# Elovich law for threshold drift by oxygen chemisorption

## Problem

A bottom-gate thin-film transistor has a thick n-type oxide channel whose back surface is open to dry air. Oxygen molecules adsorbed on that surface capture conduction electrons, and the stored negative charge depletes the film beneath it.

- **(a)** Find the barrier that a given density of charged oxygen presents to the electrons of the film.
- **(b)** Set up the rate equation for electron capture over this barrier.
- **(c)** Show that near a coverage $N_0$, at which the capture rate is $r_0$, the added density of charged oxygen follows the Elovich law $(1/B)\ln(1+Br_0t)$, and find $B$.
- **(d)** Bound the error made in the expansion about $N_0$.
- **(e)** Derive the drift of the threshold voltage.
- **(f)** Evaluate the drift for a model of a thick indium zinc oxide channel in dry air at 350 K.

## Conventions

SI units are used. The elementary charge is $q>0$, Boltzmann's constant is $k$, the temperature is $T$, and $\varepsilon$ is the absolute permittivity of the film. The coordinate $x$ runs from the back surface at $x=0$ through the film to the gate insulator at $x=D$. The insulator has thickness $D_{\rm ox}$, permittivity $\varepsilon_{\rm ox}$ and capacitance per unit area $C_{\rm ox}=\varepsilon_{\rm ox}/D_{\rm ox}$.

The electrostatic potential $\phi(x)$ is measured from the neutral part of the film. The electric field along $x$ is $F=-\phi'$, and the potential energy of an electron is $-q\phi$. The coverage $N_s$ is the number of negatively charged oxygen molecules per unit area, so the surface charge per unit area is $-qN_s$.

## Premises

**P1. Film.** The film is laterally uniform and has a constant permittivity. It contains immobile, fully ionised donors of uniform density $N_d$. Its space charge consists of these donors and the conduction electrons, so the electron density in a neutral region is $N_d$.

**P2. Depletion approximation.** In Poisson's equation a depleted layer has the charge density $qN_d$ and a sharp edge. Beyond that edge the film is neutral and free of field.

**P3. Surface charge.** Each charged molecule holds one electron. The molecules form a sheet at $x=0$, which is the whole charge of the back surface. The field in the air is zero.

**P4. Thick film.** During the exposure the source and drain are grounded and the gate is held at the flat-band voltage $V_{\rm FB}$, at which the film is free of field next to the insulator. The depleted layer at the back surface is thinner than the film. A neutral layer therefore remains, and the contacts fix its potential.

**P5. Electron statistics.** The electrons are nondegenerate. Capture is the slow step, so the electrons remain in thermal equilibrium with the neutral layer all the way to the surface.

**P6. Capture.** The reaction is $\mathrm{O_2(ads)}+e^-\to\mathrm{O_2^-(ads)}$. Its rate is proportional to the density $N_p$ of neutral adsorbed molecules per unit area and to the electron density at the surface, with a coefficient $c_n$ that does not depend on $N_s$. Exchange with the air, at constant temperature and oxygen pressure, keeps $N_p$ constant. No other adsorbate exchanges charge with the film.

**P7. No release.** During the time considered, a charged molecule neither gives back its electron nor leaves the surface.

**P8. Reading of the threshold.** The charge in the insulator and at its interfaces is fixed, so $V_{\rm FB}$ is constant. The threshold is read in the limit of small drain voltage, and $N_s$ does not change during the reading.

## Solution

### (a) The depletion barrier

**Step 1. Potential in the depleted layer.** Let the depleted layer occupy $0<x<W$. By P1 and P2, Poisson's equation and the conditions at the edge of the layer are

$$\phi''=-\frac{qN_d}{\varepsilon},\qquad \phi'(W)=0,\qquad \phi(W)=0 .$$

One integration from the edge gives $\phi'=qN_d(W-x)/\varepsilon$. A second gives

$$\phi(x)=-\frac{qN_d}{2\varepsilon}\,(W-x)^2 .\tag{1}$$

The potential is negative in the layer, so an electron there has a higher energy than in the neutral film.

**Step 2. Width of the layer.** By Gauss's law the displacement jumps across a charged sheet by the charge per unit area. The field in the air is zero (P3), so $\varepsilon F(0^+)=-qN_s$. Equation (1) gives $F(0^+)=-qN_dW/\varepsilon$. Equating the two expressions for the field yields

$$W=\frac{N_s}{N_d}.\tag{2}$$

The donors uncovered in the depleted layer thus balance the charge of the adsorbed oxygen. The condition $W<D$ of P4 becomes $N_s<N_dD$.

**Step 3. Height of the barrier.** An electron that moves from the neutral layer to the surface gains the potential energy $E_b=-q\phi(0)$. From (1) and (2),

$$E_b(N_s)=\frac{q^2N_dW^2}{2\varepsilon}=\frac{q^2N_s^2}{2\varepsilon N_d}.\tag{3}$$

The barrier is quadratic in the coverage because both the surface field and the width over which it falls to zero are proportional to $N_s$.

### (b) The rate equation

**Step 4. Electron density at the surface.** By P5 the electrons obey the Boltzmann distribution in the potential $\phi$. Their density is $N_d$ where $\phi=0$, so $n(x)=N_d\exp[q\phi(x)/kT]$. At the surface this is

$$n_s=N_d\exp\left(-\frac{E_b}{kT}\right).\tag{4}$$

**Step 5. Balance of charged molecules.** By P6 the number of captures per unit area and time is $c_nN_pn_s$, where $c_n$ has the dimension of volume per time. Each capture adds one charged molecule (P3), and none is lost (P7). Inserting (3) and (4) gives

$$\frac{dN_s}{dt}=K\exp\left(-\frac{q^2N_s^2}{2\varepsilon N_dkT}\right),\qquad K=c_nN_pN_d .\tag{5}$$

The prefactor $K$ is constant by P1 and P6. The right side of (5) is positive and decreases with $N_s$. The coverage therefore keeps rising, and each captured electron slows the capture of the next.

**Step 6. Reference state.** Let the coverage at $t=0$ be $N_0>0$. The depletion width, the barrier, the reduced barrier and the capture rate at that moment are

$$W_0=\frac{N_0}{N_d},\qquad E_0=\frac{q^2N_0^2}{2\varepsilon N_d},\qquad u_0=\frac{E_0}{kT},\qquad r_0=Ke^{-u_0}.\tag{6}$$

The rate $r_0$ is a number per unit area and time.

### (c) The Elovich law

**Step 7. Expansion about the reference coverage.** Write $N_s=N_0+\Delta N$, where $\Delta N$ is the added density. Since $N_s^2=N_0^2+2N_0\Delta N+\Delta N^2$, equation (3) becomes

$$\frac{E_b}{kT}=u_0+B\,\Delta N+\frac{B\,\Delta N^2}{2N_0},\tag{7}$$

in which the coefficient of the linear term is

$$B=\frac{1}{kT}\left.\frac{dE_b}{dN_s}\right|_{N_0}=\frac{q^2N_0}{\varepsilon N_dkT}.\tag{8}$$

The factor $1/2$ of (3) has cancelled against the factor 2 from the square. Comparison with (6) gives two equivalent forms,

$$B=\frac{2u_0}{N_0}=\frac{q^2W_0}{\varepsilon kT}.\tag{9}$$

The coefficient $B$ is an area. Its inverse is the added density that raises the barrier by $kT$ in the linear term of (7).

Insert (7) into (5) and use $r_0=Ke^{-u_0}$:

$$\frac{d\Delta N}{dt}=r_0\exp\left(-B\,\Delta N-\frac{B\,\Delta N^2}{2N_0}\right),\qquad \Delta N(0)=0 .\tag{10}$$

No term has been dropped in passing from (5) to (10), which is called the full rate equation below.

**Step 8. Linearised barrier.** In the exponent of (10), the ratio of the quadratic term to the linear term is $\Delta N/(2N_0)$. "Near the coverage $N_0$" is taken to mean that this ratio is small, and the quadratic term is dropped; part (d) bounds the resulting error. Denote the solution of the simplified equation by $\Delta N_E$. It obeys the Elovich equation

$$\frac{d\Delta N_E}{dt}=r_0\,e^{-B\Delta N_E},\qquad \Delta N_E(0)=0 .\tag{11}$$

**Step 9. Integration.** Multiply (11) by $e^{B\Delta N_E}$. By the chain rule the left side is then a total derivative:

$$\frac1B\,\frac{d}{dt}\,e^{B\Delta N_E}=r_0 .$$

Integrate from $0$ to $t$. The exponential equals 1 at $t=0$, so

$$\frac{e^{B\Delta N_E}-1}{B}=r_0t .$$

Solving for the added density gives the Elovich law,

$$\boxed{\;\Delta N_E(t)=\frac1B\ln(1+Br_0t)=\frac1B\ln\left(1+\frac t\tau\right),\qquad \tau=\frac1{Br_0}\;}\tag{12}$$

with $B$ given by (8). The added charge per unit area is $-q\,\Delta N_E$.

To verify (12), differentiate it:

$$\frac{d\Delta N_E}{dt}=\frac{r_0}{1+t/\tau}=\frac{1}{B\,(t+\tau)}.\tag{13}$$

Since $e^{-B\Delta N_E}=1/(1+t/\tau)$, this equals the right side of (11). Equation (13) also shows that $\tau$ is the time in which the capture rate falls to half its initial value.

**Step 10. Short and long times.** For $t<\tau$ the Taylor series of the logarithm gives

$$\Delta N_E=r_0t\left(1-\frac{t}{2\tau}+\dots\right).$$

The uptake starts linearly in time, at the rate $r_0$. For long times, factor $t/\tau$ out of the argument of the logarithm:

$$\Delta N_E=\frac1B\ln\frac t\tau+\frac1B\ln\left(1+\frac\tau t\right).$$

The second term lies between $0$ and $\tau/(Bt)$, because $0<\ln(1+z)<z$ for $z>0$. For $t\gg\tau$ a plot of $\Delta N_E$ against $\ln t$ therefore approaches a straight line of slope $1/B$, which crosses zero at $t=\tau$. Each tenfold increase of the time then adds the density $(\ln 10)/B$.

**Step 11. Shift of the time origin.** Suppose that the added density is counted from a later time $t_1$. Subtracting (12) at $t_1$ from (12) at $t_1+t'$ gives

$$\Delta N_E(t_1+t')-\Delta N_E(t_1)=\frac1B\ln\frac{\tau+t_1+t'}{\tau+t_1}=\frac1B\ln\left(1+\frac{t'}{\tau+t_1}\right).$$

By (13), $1/(\tau+t_1)$ is $B$ times the capture rate at $t_1$. The law thus keeps its form, with $r_0$ replaced by the rate at the new origin and with the time constant lengthened by the time already elapsed.

### (d) Error of the linearisation

**Step 12. Solution of the full rate equation.** Introduce the dimensionless variables

$$y=B\,\Delta N,\qquad s=\frac t\tau,\qquad y_E=B\,\Delta N_E=\ln(1+s).$$

By (9), $BN_0=2u_0$, so the quadratic term in (10) is $y^2/(2BN_0)=y^2/(4u_0)$. Equation (10) becomes

$$\frac{dy}{ds}=e^{-g(y)},\qquad g(y)=y+\frac{y^2}{4u_0}.$$

Separating the variables and using $y=0$ at $s=0$ gives

$$s=\int_0^y e^{g(z)}\,dz .\tag{14}$$

The integrand is at least 1 for $z\ge0$, so the integral increases strictly and without limit as $y$ grows. Equation (14) therefore defines one value $y\ge0$ for each $s\ge0$.

**Step 13. Upper bound.** Because $g(z)\ge z$, equation (14) gives

$$s\ge\int_0^y e^z\,dz=e^y-1 .$$

Add 1 to both sides and take the logarithm, which preserves the inequality:

$$y\le\ln(1+s)=y_E .\tag{15}$$

The Elovich law is an upper bound on the added density. This agrees with the sign of the dropped term, which raises the barrier and slows the capture.

**Step 14. Lower bound.** For $z\ge0$ the derivative $g'(z)=1+z/(2u_0)$ is at least 1. Multiplying the integrand of (14) by $g'$ therefore cannot decrease the integral, and it makes the integrand a total derivative:

$$s\le\int_0^y g'(z)\,e^{g(z)}\,dz=e^{g(y)}-1 .$$

It follows that $y_E=\ln(1+s)\le g(y)=y+y^2/(4u_0)$. By (15), $y^2\le y_E^2$, and hence

$$y\ge y_E-\frac{y_E^2}{4u_0}.\tag{16}$$

**Step 15. Relative error.** Combine (15) and (16), and divide by $y_E$ for $t>0$:

$$0\le\frac{\Delta N_E-\Delta N}{\Delta N_E}\le\frac{\ln(1+t/\tau)}{4u_0}=\frac{\Delta N_E}{2N_0}.\tag{17}$$

The last equality uses $4u_0=2BN_0$. Inequality (17) turns "near $N_0$" into a quantitative condition: the relative error is at most half the fractional increase of the coverage that (12) itself predicts.

The logarithmic regime requires $t\gg\tau$, and (17) guarantees a small error when $\ln(1+t/\tau)\ll4u_0$. Both conditions can be met together when the initial barrier is many times $kT$. At fixed $t/\tau$ the bound tends to zero as $u_0\to\infty$.

### (e) Drift of the threshold voltage

**Step 16. Definition of the threshold.** By P2 the conduction electrons that carry the drain current are those of the neutral layer. A gate voltage $V_G$ below $V_{\rm FB}$ depletes a second layer, of width $w$, next to the insulator. The neutral layer between the two depleted layers has the thickness $D-W-w$. The threshold voltage $V_T$ is defined as the gate voltage at which this thickness falls to zero:

$$w=D-W\qquad\text{at }V_G=V_T .\tag{18}$$

Up to that point the neutral layer is free of field and is held at $\phi=0$ by the contacts. It separates the two depleted layers, so (1) and (2) continue to hold at the back surface while the gate voltage is lowered.

**Step 17. Gate voltage for a given depleted width.** In $D-w<x<D$, Poisson's equation is that of Step 1, now with $\phi=\phi'=0$ at $x=D-w$. Its solution is

$$\phi(x)=-\frac{qN_d}{2\varepsilon}\,(x-D+w)^2 .$$

At the insulator the potential is $\phi(D)=-qN_dw^2/(2\varepsilon)$. The displacement there is $\varepsilon F(D)=qN_dw$, directed towards the gate. Relative to flat band, the same displacement is added in the insulator, because the charge in the insulator and at its interfaces is fixed (P8). The potential therefore falls across the insulator by a further $qN_dwD_{\rm ox}/\varepsilon_{\rm ox}=qN_dw/C_{\rm ox}$. The contact potential and the fixed charges are contained in $V_{\rm FB}$, so

$$V_G-V_{\rm FB}=-\frac{qN_dw}{C_{\rm ox}}-\frac{qN_dw^2}{2\varepsilon}.\tag{19}$$

**Step 18. Threshold as a function of coverage.** By (2) and (18), $N_dw=N_dD-N_s$ at threshold. Substitution in (19) gives

$$V_T(N_s)=V_{\rm FB}-\frac{q\,(N_dD-N_s)}{C_{\rm ox}}-\frac{q\,(N_dD-N_s)^2}{2\varepsilon N_d}.\tag{20}$$

Its derivative with respect to the coverage is

$$\frac{dV_T}{dN_s}=q\left(\frac1{C_{\rm ox}}+\frac{D-W}{\varepsilon}\right),$$

which is positive for $W<D$. Chemisorption thus moves the threshold towards positive voltages: the oxygen has taken electrons from the film, and fewer remain for the gate to remove.

**Step 19. Shift from the reference state.** Put $N_s=N_0+\Delta N$ in (20) and subtract $V_T(N_0)$. With $N_dD-N_0=N_d(D-W_0)$, the square in (20) changes by $-2N_d(D-W_0)\Delta N+\Delta N^2$. Therefore

$$\Delta V_T=\frac{q\,\Delta N}{C_{\rm ox}}+\frac{q\,(D-W_0)\,\Delta N}{\varepsilon}-\frac{q\,\Delta N^2}{2\varepsilon N_d}.$$

The two linear terms combine into $q\ell\,\Delta N/\varepsilon$ with the length

$$\ell=\frac{\varepsilon}{C_{\rm ox}}+D-W_0 .\tag{21}$$

Here $\varepsilon/\ell$ is the capacitance per unit area of the insulator in series with a film of thickness $D-W_0$. Now substitute $\Delta N=y/B$. By (9) the coefficient of $y$ is

$$S=\frac{q\ell}{\varepsilon B}=\frac{kT}{q}\,\frac{\ell}{W_0}.\tag{22}$$

The ratio of the quadratic term to the linear terms has the magnitude $\Delta N/(2N_d\ell)$. With $N_d=N_0/W_0$ and $\Delta N/(2N_0)=y/(4u_0)$ this equals $(W_0/\ell)\,y/(4u_0)$, so

$$\Delta V_T=S\left(y-\frac{W_0}{\ell}\,\frac{y^2}{4u_0}\right).\tag{23}$$

Equations (14) and (23) together give the drift under P1 to P8 without linearisation.

**Step 20. Elovich law for the threshold.** Keep the term of (23) that is linear in $y$, and replace $y$ by $y_E$. The result is

$$\boxed{\;\Delta V_E(t)=S\ln\left(1+\frac t\tau\right)=\frac{kT}{q}\,\frac{\ell}{W_0}\,\ln(1+Br_0t)\;}\tag{24}$$

In the linear term of (7) the barrier has risen by $kT\ln(1+t/\tau)$. The threshold drift is this rise, expressed in volts and multiplied by the ratio of lengths $\ell/W_0$. By Step 10, the drift per decade of time tends to $S\ln10$ for $t\gg\tau$.

The capture coefficient $c_n$ and the density $N_p$ enter $r_0$, and hence $\tau$, but they do not appear in $S$. At fixed $N_0$ and $T$, multiplying $N_p$ by a factor divides $\tau$ by the same factor. This displaces the curve of drift against $\ln t$ along the time axis and leaves its limiting slope unchanged.

**Step 21. Error of the threshold law.** The quadratic term of (23) is subtracted, so (15) gives $\Delta V_T\le Sy\le Sy_E=\Delta V_E$. For a lower bound, use (16) in the linear term of (23) and $y^2\le y_E^2$ in the quadratic term:

$$\Delta V_T\ge S\left[y_E-\left(1+\frac{W_0}{\ell}\right)\frac{y_E^2}{4u_0}\right].$$

Dividing by $\Delta V_E=Sy_E$ for $t>0$ gives

$$0\le\frac{\Delta V_E-\Delta V_T}{\Delta V_E}\le\delta(t),\qquad \delta(t)=\left(1+\frac{W_0}{\ell}\right)\frac{\ln(1+t/\tau)}{4u_0}.\tag{25}$$

The bound $\delta$ increases with time. Solving $\delta=\eta$ shows that the relative error stays within a chosen tolerance $\eta$ at least up to the time

$$t_\eta=\tau\left[\exp\left(\frac{4u_0\,\eta}{1+W_0/\ell}\right)-1\right].\tag{26}$$

**Range of validity.** The laws (12) and (24) hold under P1 to P8, with relative errors bounded by (17) and (25). Since $\Delta N\le\Delta N_E$, the thick-film condition of P4 is satisfied up to the time $t$ if

$$W_0+\frac{\Delta N_E(t)}{N_d}<D .\tag{27}$$

### (f) Numerical illustration

**Model.** Consider a thick indium zinc oxide back channel in dry air at $T$ = 350 K. The film thickness is $D$ = 200 nm and the insulator thickness is $D_{\rm ox}$ = 100 nm. The film is represented by a model that obeys P1 to P8 and has the assumed parameters below. All the results that follow are those of this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Relative permittivity of the film | $\varepsilon/\varepsilon_0$ | 10 |
| Relative permittivity of the insulator | $\varepsilon_{\rm ox}/\varepsilon_0$ | 4 |
| Donor density | $N_d$ | 10¹⁷ cm⁻³ |
| Initial coverage | $N_0$ | 8 × 10¹¹ cm⁻² |
| Density of neutral adsorbed oxygen | $N_p$ | 10¹¹ cm⁻² |
| Capture coefficient | $c_n$ | 10⁻¹² cm³/s |

**Reference state.** The thermal energy is $kT$ = 30.2 meV. From (6), the initial depletion width is $W_0$ = 80 nm and the initial barrier is $E_0$ = 0.579 eV, so $u_0$ = 19.2. The prefactor in (5) is $K$ = 1.00 × 10¹⁶ cm⁻² s⁻¹, and the barrier reduces the initial capture rate to $r_0$ = 4.59 × 10⁷ cm⁻² s⁻¹.

**Elovich constants.** Equation (8) gives $B$ = 4.80 × 10⁻¹¹ cm², so $1/B$ = 2.08 × 10¹⁰ cm⁻². The time constant in (12) is $\tau$ = 454 s.

**Threshold constants.** The insulator has $C_{\rm ox}$ = 35.4 nF/cm². By (20) the initial threshold lies at $V_T-V_{\rm FB}$ = −6.73 V. Equation (21) gives $\ell$ = 370 nm, so $\ell/W_0$ = 4.625. From (22), $S$ = 139 mV, and the limiting slope of (24) is $S\ln10$ = 321 mV per decade of time.

**Added density.** In the next table, $\Delta N_E$ is the Elovich law (12), and $\Delta N=y/B$ is obtained by solving (14) numerically for $y$.

| $t$ (s) | $\ln(1+t/\tau)$ | $\Delta N_E$ (cm⁻²) | $\Delta N$ (cm⁻²) |
|---|---|---|---|
| 100 | 0.199 | 4.15 × 10⁹ | 4.15 × 10⁹ |
| 1000 | 1.16 | 2.43 × 10¹⁰ | 2.42 × 10¹⁰ |
| 10000 | 3.14 | 6.54 × 10¹⁰ | 6.39 × 10¹⁰ |
| 100000 | 5.40 | 1.13 × 10¹¹ | 1.07 × 10¹¹ |

**Threshold drift.** Here $\Delta V_E$ is the Elovich law (24), and $\Delta V_T$ is (23) evaluated with the same numerical values of $y$. The last two columns are the relative error and its bound, both as defined in (25).

| $t$ (s) | $\Delta V_E$ (mV) | $\Delta V_T$ (mV) | Relative error (%) | Bound $\delta$ (%) |
|---|---|---|---|---|
| 100 | 27.8 | 27.8 | 0.072 | 0.32 |
| 1000 | 162.5 | 161.2 | 0.77 | 1.8 |
| 10000 | 437.7 | 424.4 | 3.0 | 5.0 |
| 100000 | 753.3 | 709.1 | 5.9 | 8.6 |

At each of the four times the Elovich value lies above the value from the full rate equation, and the relative error lies below its bound.

**Range.** For a tolerance of $\eta$ = 10 %, equation (26) gives $t_\eta$ = 2.5 × 10⁵ s, which is later than the last tabulated time. At $t_\eta$ the left side of (27) is 93.2 nm. This is less than the film thickness of 200 nm, so a neutral layer remains throughout that interval.

How closely does the Elovich law follow the full drift as the exposure goes on? The figure shows $\Delta V_E$, $\Delta V_T$ and the lower bound $(1-\delta)\,\Delta V_E$ from (25) against time on a logarithmic axis, for the model channel at 350 K. The curves nearly coincide up to $\tau$ = 454 s; well beyond it the Elovich law becomes a straight line rising by 321 mV per decade, while the full drift bends slowly below that line but stays above the bound, which lies 10 % under $\Delta V_E$ at $t_\eta$.

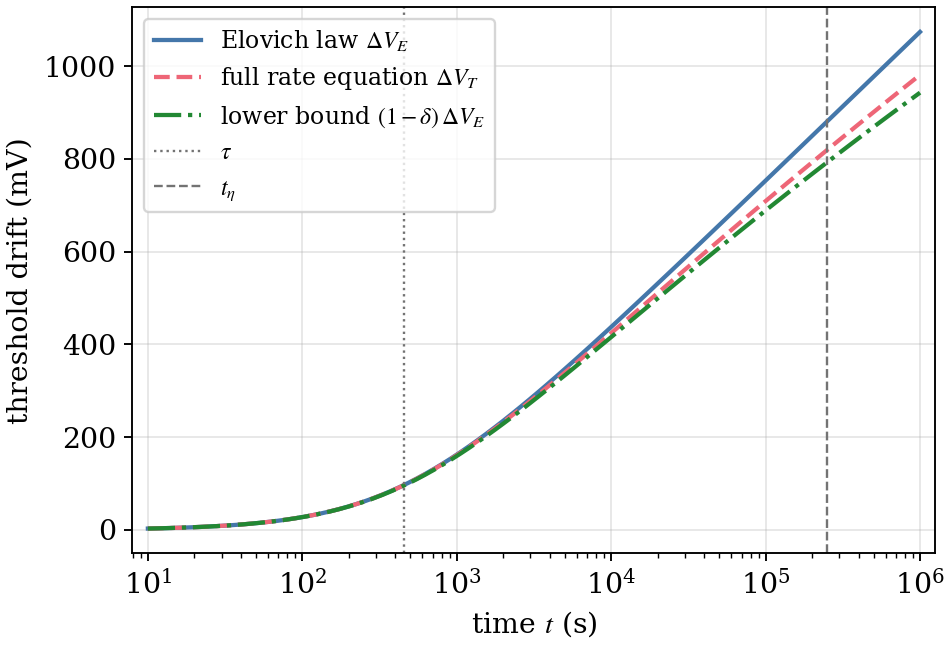

**Answer.** After 100000 s in dry air at 350 K, the Elovich law gives the model channel an added density of 1.13 × 10¹¹ charged oxygen molecules per cm² and a positive threshold drift of 0.753 V. The full rate equation, with (23), gives a drift of 0.709 V.